Dear colleague,

A molecule that is carried once through a conical intersection by one vibration, while a second vibration couples the two electronic states, stays in its initial diabatic state with a probability that, at strong coupling, falls as a power of the coupling constant. I derive this from four premises and then evaluate it for a model of the first bending passage of NO$_2$ after excitation to the $A$ state.

\paragraph{Premises.}
The first premise fixes the Hamiltonian. There are two diabatic electronic states, $|1\rangle$ and $|2\rangle$, meaning states between which the nuclear kinetic energy has no matrix element. There are two vibrations, a tuning mode $Q_g$ and a coupling mode $Q_u$. A symmetry operation of the molecule leaves $Q_g$ unchanged and reverses $Q_u$, and the two states have opposite parity under it. Invariance of the Hamiltonian then makes the diagonal potentials even in $Q_u$ and the off-diagonal element odd. I take the diagonal dependence to be harmonic, with the same frequency $\omega_u$ in both states, and the off-diagonal element to be linear, with a real constant $\lambda$:
\begin{equation}\label{eq:H}
H=\left[T_g+\frac{\hbar\omega_u}{2}\left(-\frac{\partial^2}{\partial Q_u^2}+Q_u^2\right)\right]\mathbf{1}
+\begin{pmatrix} V_1(Q_g) & \lambda Q_u\\ \lambda Q_u & V_2(Q_g)\end{pmatrix}.
\end{equation}
Here $T_g$ is the kinetic energy of the tuning mode. The coordinate $Q_u$ is dimensionless: for a displacement $q_u$ with reduced mass $m_u$ it is $Q_u=(m_u\omega_u/\hbar)^{1/2}q_u$. With this convention $\lambda$ is an energy, and the oscillator ground state has $\langle Q_u^2\rangle=1/2$.

The second premise is that $Q_g$ follows a prescribed classical path, the same for both electronic states, for every $Q_u$ and at every temperature. At $t=0$ the path goes through the point $Q_x$ where $V_1=V_2$. During the passage the diabatic gap is linear in time,
\begin{equation}\label{eq:sweep}
V_1-V_2=st,\qquad s=\left|\frac{d(V_1-V_2)}{dt}\right|_{t=0}>0 .
\end{equation}
The sign is chosen so that state 2 lies above state 1 before the crossing.

The third premise is that the coupling acts within a passage interval $-t_w<t<t_w$ and is left out before it, and that $Q_u$ is held fixed throughout this interval. Holding it fixed means dropping the kinetic energy of the coupling mode from \eqref{eq:H}. The limit $t_w\to\infty$, which describes a completed passage, is taken after that term has been dropped.

The fourth premise concerns the preparation. Before excitation the coupling mode is a harmonic oscillator of frequency $\omega_u$ in thermal equilibrium at temperature $T$. The excitation is sudden and has a transition dipole independent of $Q_u$, so it puts the molecule into $|2\rangle$ and leaves the density operator $\hat\rho$ of the coupling mode unchanged.

The quantity to be found is the diabatic survival $\bar P$, the probability that the molecule is still in $|2\rangle$ after one passage, whatever the final state of the coupling mode.

\paragraph{The cone.}
The eigenvalues of the potential part of \eqref{eq:H} are the adiabatic sheets
\begin{equation}\label{eq:sheets}
E_\pm=\frac{\hbar\omega_u}{2}Q_u^2+\frac{V_1+V_2}{2}\pm\sqrt{\frac{(V_1-V_2)^2}{4}+\lambda^2Q_u^2}.
\end{equation}
They touch where $V_1=V_2$ and $Q_u=0$. Near that point $V_1-V_2$ is linear in $Q_g-Q_x$, so the splitting grows linearly in every direction of the $(Q_g,Q_u)$ plane and the sheets form a double cone. A path at fixed $Q_u$ cuts the cone beside its apex and meets an avoided crossing with the minimum gap $2|\lambda Q_u|$.

For $|\lambda Q_u|\ll|V_1-V_2|$ the square root expands as
\begin{equation}\label{eq:expand}
\sqrt{\frac{(V_1-V_2)^2}{4}+\lambda^2Q_u^2}=\frac{|V_1-V_2|}{2}+\frac{\lambda^2Q_u^2}{|V_1-V_2|}+\dots
\end{equation}
The second term stiffens the coupling mode on the upper sheet and softens it on the lower one. Leaving out the coupling before the passage, as the third premise does, includes leaving out the action of this term on the distribution of $Q_u$.

As $|t|\to\infty$ the ratio of the off-diagonal element to the diabatic gap tends to zero, and the adiabatic states become the diabatic ones. By \eqref{eq:sweep}, $|2\rangle$ is the upper adiabatic state at early times and the lower one at late times. Diabatic survival is therefore the same event as transfer from the upper sheet to the lower sheet, and $1-\bar P$ is the probability of staying on the upper sheet.

\paragraph{Reduction to an average.}
Between excitation and passage the coupling mode evolves under its harmonic Hamiltonian. The thermal operator $\hat\rho$ is a function of that Hamiltonian and commutes with it. The molecule therefore enters the passage with the density operator $|2\rangle\langle 2|\otimes\hat\rho$, whatever the delay.

During the passage the Hamiltonian contains no derivative with respect to $Q_u$ and so commutes with $Q_u$. Writing $Q$ for an eigenvalue of $Q_u$, the evolution operator has the form
\begin{equation}\label{eq:U}
\hat U=\int dQ\;U(Q)\otimes|Q\rangle\langle Q| ,
\end{equation}
where $U(Q)$ is the $2\times2$ evolution matrix of the electronic problem at that value of $Q$. I apply $\hat U$ to the initial density operator, project on $|2\rangle$ and take the trace over the coupling mode in the basis $|Q\rangle$. Since $\hat U$ is diagonal in this basis, the trace picks out the diagonal elements $\rho(Q)=\langle Q|\hat\rho|Q\rangle$:
\begin{equation}\label{eq:avg}
\bar P=\int_{-\infty}^{\infty}\rho(Q)\,P(Q)\,dQ,\qquad P(Q)=|U_{22}(Q)|^2 .
\end{equation}
Thus probabilities are averaged, with no interference between different values of $Q$, although the coupling mode is treated quantum mechanically. Because $0\le P\le1$ and $\rho$ is integrable, dominated convergence allows the limit $t_w\to\infty$ to be taken inside the integral. It remains to find $P(Q)$ and $\rho(Q)$.

\paragraph{The passage at fixed coupling coordinate.}
At fixed $Q$ the energy $V_1(t)+\hbar\omega_uQ^2/2$ can be subtracted from both diagonal elements, since this multiplies both electronic amplitudes by the same phase. I call the remaining amplitudes $b_1$ and $b_2$ and introduce
\begin{equation}\label{eq:scale}
t_0=\sqrt{\frac{\hbar}{s}},\qquad \tau=\frac{t}{t_0},\qquad \gamma=\frac{\lambda Q}{\sqrt{\hbar s}} .
\end{equation}
The time-dependent Schr\"odinger equation, divided by the energy $\hbar/t_0=\sqrt{\hbar s}$, becomes
\begin{equation}\label{eq:tdse}
i\frac{db_1}{d\tau}=\gamma b_2,\qquad i\frac{db_2}{d\tau}=\gamma b_1-\tau b_2 ,
\end{equation}
and the required solution has $|b_2|\to1$ and $b_1\to0$ as $\tau\to-\infty$. The replacement $(b_1,b_2)\to(-b_1^*,b_2^*)$ reverses the sign of the term $\tau b_2$ and changes no probability. A sweep in the opposite direction therefore gives the same survival, which is why $s$ is defined as an absolute value.

Since \eqref{eq:tdse} is linear in $\tau$, a Fourier integral reduces it to one first-order equation. Put
\begin{equation}\label{eq:fourier}
b_j(\tau)=\int_C B_j(\varepsilon)\,e^{-i\varepsilon\tau}\,d\varepsilon ,
\end{equation}
with a contour $C$ at whose ends the integrand vanishes. The operation $i\,d/d\tau$ multiplies $B_j$ by $\varepsilon$. Using $\tau e^{-i\varepsilon\tau}=i\,\partial_\varepsilon e^{-i\varepsilon\tau}$ and integrating by parts shows that multiplication by $\tau$ acts on $B_j$ as $-i\,d/d\varepsilon$. Hence
\begin{equation}\label{eq:B}
\varepsilon B_1=\gamma B_2,\qquad \varepsilon B_2=\gamma B_1+i\frac{dB_2}{d\varepsilon}.
\end{equation}
Eliminating $B_1$ gives $i\,dB_2/d\varepsilon=(\varepsilon-\gamma^2/\varepsilon)B_2$, which integrates to
\begin{equation}\label{eq:Bsol}
B_2=\frac{1}{\sqrt{2\pi}}\,\varepsilon^{i\gamma^2}e^{-i\varepsilon^2/2},\qquad B_1=\frac{\gamma}{\varepsilon}\,B_2 .
\end{equation}
The constant factor is chosen to give the normalisation found below.

The power has a branch point at $\varepsilon=0$. I place the cut along the ray $\arg\varepsilon=-\pi/4$ and use the branch $-\pi/4<\arg\varepsilon<7\pi/4$, on which
\begin{equation}\label{eq:mod}
\left|\varepsilon^{i\gamma^2}\right|=e^{-\gamma^2\arg\varepsilon}\le e^{\pi\gamma^2/4}.
\end{equation}
For $C$ I take the straight line $\varepsilon=\varepsilon_0+xe^{-i\pi/4}$, with $x$ running over the real axis and $\varepsilon_0>0$. This line is parallel to the cut and passes to the right of the origin. Along it the integrand falls off as a Gaussian in $x$, so the boundary terms of the partial integration vanish. By Cauchy's theorem the integral is the same for every positive $\varepsilon_0$.

The exponent can be written as $-i\varepsilon^2/2-i\varepsilon\tau=i\tau^2/2-i(\varepsilon+\tau)^2/2$. On the parallel line through $\varepsilon=-\tau$ it equals $i\tau^2/2-x^2/2$. The integral of $B_2e^{-i\varepsilon\tau}$ along that line is therefore
\begin{equation}\label{eq:L}
L(\tau)=\frac{e^{i\tau^2/2-i\pi/4}}{\sqrt{2\pi}}\int_{-\infty}^{\infty}\left(-\tau+xe^{-i\pi/4}\right)^{i\gamma^2}e^{-x^2/2}\,dx .
\end{equation}
The power in the integrand, divided by $(-\tau)^{i\gamma^2}$, is bounded and tends to 1 at each $x$ as $|\tau|\to\infty$. The remaining Gaussian integrates to $\sqrt{2\pi}$, and dominated convergence gives
\begin{equation}\label{eq:Llim}
|L(\tau)|\to e^{-\gamma^2\arg(-\tau)}=
\begin{cases}1, & \tau\to-\infty,\\ e^{-\pi\gamma^2}, & \tau\to+\infty.\end{cases}
\end{equation}

For $\tau<0$ the choice $\varepsilon_0=-\tau$ is allowed, so $b_2=L$ and $|b_2|\to1$ at early times. The integral for $b_1$ has the extra factor $\gamma/\varepsilon$, and $|\varepsilon|\ge|\tau|/\sqrt2$ on this line, so $b_1\to0$. The solution \eqref{eq:Bsol} with the contour $C$ thus meets the initial condition.

For $\tau>0$ the line through $-\tau$ lies on the other side of the cut. Moving $C$ there leaves behind a loop around the cut, so that $b_2=L+K$, where $K$ is the integral along the two edges. A small circle around the origin adds nothing as its radius shrinks, because $B_2$ is bounded there. On the edges $\varepsilon=re^{-i\pi/4}$ with $r>0$, and the exponential has the modulus $e^{-r^2/2-r\tau/\sqrt2}$. With \eqref{eq:mod} this gives
\begin{equation}\label{eq:K}
|K|\le\frac{2e^{\pi\gamma^2/4}}{\sqrt{2\pi}}\int_0^\infty e^{-r\tau/\sqrt2}\,dr=\frac{2e^{\pi\gamma^2/4}}{\sqrt{\pi}\,\tau},
\end{equation}
which vanishes as $\tau\to\infty$. The late-time modulus of $b_2$ is then that of $L$, and its square is $e^{-2\pi\gamma^2}$. Inserting $\gamma$ from \eqref{eq:scale} yields the Landau--Zener factor
\begin{equation}\label{eq:LZ}
P(Q)=e^{-aQ^2},\qquad a=\frac{2\pi\lambda^2}{\hbar s}=\frac{2\pi\lambda^2}{\hbar\,|d(V_1-V_2)/dt|}.
\end{equation}
The parameter $a$ is dimensionless. A path through the apex has $P(0)=1$, and the survival falls to $1/e$ at $|Q|=a^{-1/2}$.

\paragraph{The distribution of the coupling coordinate.}
The oscillator eigenfunctions are $\psi_n(Q)=(2^nn!\sqrt\pi)^{-1/2}H_n(Q)e^{-Q^2/2}$, with $H_n$ the Hermite polynomials. In equilibrium level $n$ has the population $(1-z)z^n$, where $z=e^{-\hbar\omega_u/k_BT}$ and $k_B$ is Boltzmann's constant. The density $\rho(Q)$ is the sum of the $\psi_n(Q)^2$ with these weights. Mehler's formula, valid for $0\le z<1$, reads at equal arguments
\begin{equation}\label{eq:mehler}
\sum_{n=0}^\infty z^n\psi_n(Q)^2=\frac{1}{\sqrt{\pi(1-z^2)}}\exp\left(-\frac{1-z}{1+z}\,Q^2\right).
\end{equation}
Multiplying by $1-z$ and using $(1-z)/\sqrt{1-z^2}=\sqrt{(1-z)/(1+z)}$ gives
\begin{equation}\label{eq:rho}
\rho(Q)=\frac{e^{-Q^2/\kappa}}{\sqrt{\pi\kappa}},\qquad
\kappa=\frac{1+z}{1-z}=\coth\frac{\hbar\omega_u}{2k_BT}.
\end{equation}
This is a normalised Gaussian with $\langle Q^2\rangle=\kappa/2$. At $T=0$ it has $\kappa=1$ and is the zero-point distribution. For $k_BT\gg\hbar\omega_u$ the factor $\kappa$ approaches $2k_BT/\hbar\omega_u$.

\paragraph{The result.}
With \eqref{eq:LZ} and \eqref{eq:rho} the integrand of \eqref{eq:avg} is a product of two Gaussians, whose exponents add:
\begin{equation}\label{eq:gauss}
\bar P=\frac{1}{\sqrt{\pi\kappa}}\int_{-\infty}^\infty e^{-(a+1/\kappa)Q^2}\,dQ
=\frac{1}{\sqrt{\pi\kappa}}\sqrt{\frac{\pi}{a+1/\kappa}}=\frac{1}{\sqrt{1+a\kappa}} .
\end{equation}
Under the four premises, the diabatic survival after a single passage is therefore
\begin{equation}\label{eq:result}
\boxed{\;\bar P=\left[1+\frac{2\pi\lambda^2}{\hbar\,|d(V_1-V_2)/dt|}\,\coth\frac{\hbar\omega_u}{2k_BT}\right]^{-1/2}\;}
\end{equation}
No expansion in $\lambda$ was made in reaching it from these premises.

\paragraph{Consequences.}
A single avoided crossing with the root-mean-square coupling $|\lambda|\sqrt{\kappa/2}$ would have the survival
\begin{equation}\label{eq:rms}
P_{\rm rms}=e^{-a\langle Q^2\rangle}=e^{-a\kappa/2}.
\end{equation}
Both $\bar P$ and $P_{\rm rms}$ begin as $1-a\kappa/2$, so they agree to first order in $\lambda^2$. Since $e^{a\kappa}>1+a\kappa$ for $a\kappa>0$, the average $\bar P$ exceeds $P_{\rm rms}$ at every nonzero coupling. For $a\kappa\gg1$ the one is exponentially small in $\lambda^2$, while the other is algebraic:
\begin{equation}\label{eq:strong}
\bar P\simeq\frac{1}{\sqrt{a\kappa}}=\frac{1}{|\lambda|}\sqrt{\frac{\hbar s}{2\pi\kappa}} .
\end{equation}
Doubling $\lambda$ multiplies $\bar P$ by $[(1+a\kappa)/(1+4a\kappa)]^{1/2}$, a factor that stays above $1/2$.

The power law comes from the paths near the apex. For any bounded density that is continuous at $Q=0$, the substitution $y=\sqrt a\,Q$ in \eqref{eq:avg} gives
\begin{equation}\label{eq:window}
\sqrt a\,\bar P=\int_{-\infty}^\infty\rho\!\left(\frac{y}{\sqrt a}\right)e^{-y^2}dy\;\to\;\sqrt\pi\,\rho(0)\qquad(a\to\infty).
\end{equation}
The survival is thus the density at the apex times an effective width $\sqrt{\pi/a}$, which shrinks as $1/|\lambda|$. If you replace the thermal state by the level $n=1$, the density $2Q^2e^{-Q^2}/\sqrt\pi$ vanishes at the apex. The integral \eqref{eq:avg} then gives $(1+a)^{-3/2}$, which falls as $|\lambda|^{-3}$.

The passage also selects in $Q$. The molecules that remain in $|2\rangle$ have the normalised density $\rho(Q)P(Q)/\bar P$, a Gaussian with the exponent $-(a+1/\kappa)Q^2$. At the end of the passage their mean square coordinate is
\begin{equation}\label{eq:narrow}
\langle Q^2\rangle_{\rm surv}=\frac{\kappa}{2(1+a\kappa)}=\bar P^{\,2}\langle Q^2\rangle ,
\end{equation}
so their distribution is narrower than the incoming one by the factor $\bar P$.

For a temperature series, \eqref{eq:result} can be rearranged into
\begin{equation}\label{eq:line}
\frac{1}{\bar P^{\,2}}-1=a\coth\frac{\hbar\omega_u}{2k_BT}.
\end{equation}
By the second premise $a$ is independent of $T$. The left side, taken as a function of the hyperbolic cotangent, is then a straight line through the origin with slope $a$. The survival decreases on heating, from its largest value $(1+a)^{-1/2}$ at $T=0$.

\paragraph{The first bending passage in a model of NO$_2$.}
Let state 1 stand for the ground state $X$ and state 2 for the excited state $A$. Let $Q_g$ be the bend and $Q_u$ the antisymmetric stretch, with the exchange of the oxygen atoms as the symmetry operation. I assume harmonic bending potentials of equal frequency $\omega_g$, in a dimensionless coordinate scaled like $Q_u$:
\begin{equation}\label{eq:bend}
V_1=\frac{\hbar\omega_g}{2}Q_g^2,\qquad
V_2=E_v-E_r+\frac{\hbar\omega_g}{2}(Q_g-d)^2,\qquad E_r=\frac{\hbar\omega_g}{2}d^2 .
\end{equation}
Here $E_v$ is the vertical gap at $Q_g=0$, and $E_r$ is the energy released in state 2 on moving from there to its minimum at $d$. Subtraction gives $V_1-V_2=\hbar\omega_g d\,Q_g-E_v$.

For the prescribed path I take the classical motion on $V_2$ that starts from rest at $Q_g=0$. With $t'$ the time since excitation, it is $Q_g=d(1-\cos\omega_gt')$, and along it
\begin{equation}\label{eq:gap}
V_1-V_2=2E_r(1-\cos\omega_gt')-E_v .
\end{equation}
For $0<E_v<4E_r$ this gap passes through zero, first at the time $t_x$ with $\cos\omega_gt_x=1-E_v/2E_r$. Its slope there is $2E_r\omega_g\sin\omega_gt_x$, so that
\begin{equation}\label{eq:slope}
t_x=\frac{1}{\omega_g}\arccos\left(1-\frac{E_v}{2E_r}\right),\qquad
s=\omega_g\sqrt{E_v(4E_r-E_v)} .
\end{equation}
In accordance with the second premise, I replace \eqref{eq:gap} during the passage by its tangent at $t_x$, which is \eqref{eq:sweep} with $t=t'-t_x$.

The assumed parameters are $E_v=3.0$ eV, $E_r=1.8$ eV, $\hbar\omega_g=0.09$ eV, $\hbar\omega_u=0.2$ eV and $\lambda=0.2$ eV, and the temperature is 300 K. The four premises are imposed as part of the definition of the model, and the numbers that follow are the model's, not measured properties of NO$_2$.

Equation \eqref{eq:slope} puts the first passage at $t_x=10.3$ fs after excitation, with the sweep rate $s=0.485$ eV/fs and the time unit $t_0=1.16$ fs. Equation \eqref{eq:LZ} then gives $a=0.787$, and \eqref{eq:rho} gives $\kappa=1.0009$. The incoming distribution has the root-mean-square width 0.707, which corresponds to a root-mean-square coupling of 0.141 eV. The diabatic survival is
\begin{equation}\label{eq:number}
\bar P=(1+a\kappa)^{-1/2}=0.748 .
\end{equation}
Of the excited model molecules, 74.8 per cent keep their $A$ character and leave the cone on the lower sheet, with their width in $Q_u$ reduced to 0.529. The other 25.2 per cent stay on the upper sheet and acquire $X$ character. The exponential \eqref{eq:rms} gives the smaller survival $P_{\rm rms}=0.675$. With $\lambda$ doubled and everything else unchanged, that exponential drops to 0.207, whereas the survival averaged over the coupling mode is 0.491, more than twice as large.

The two survivals start together at weak coupling and then part: $\bar P$ bends towards the $1/|\lambda|$ law \eqref{eq:strong}, a straight line on the logarithmic axes of the figure, while $P_{\rm rms}$ falls ever more steeply. They are plotted against $\lambda$ with $s=0.485$ eV/fs and $\kappa=1.0009$ held fixed. The assumed $\lambda=0.2$ eV, marked by the vertical line, has $a\kappa=0.787$ and lies in the crossover between weak and strong coupling.

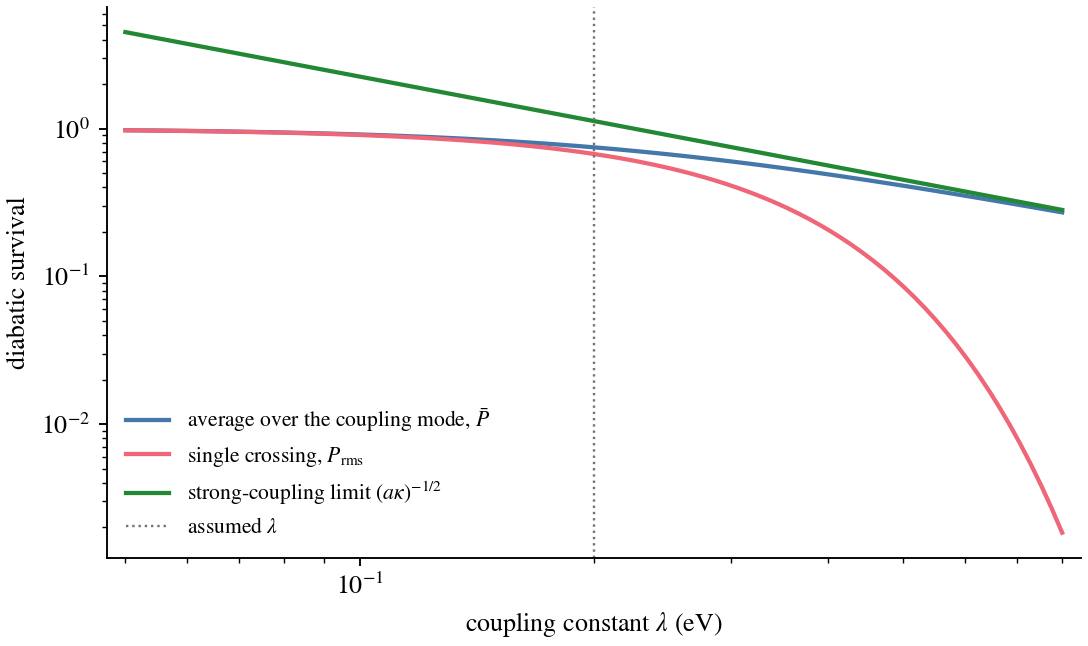

Yours sincerely,

Your colleague in theory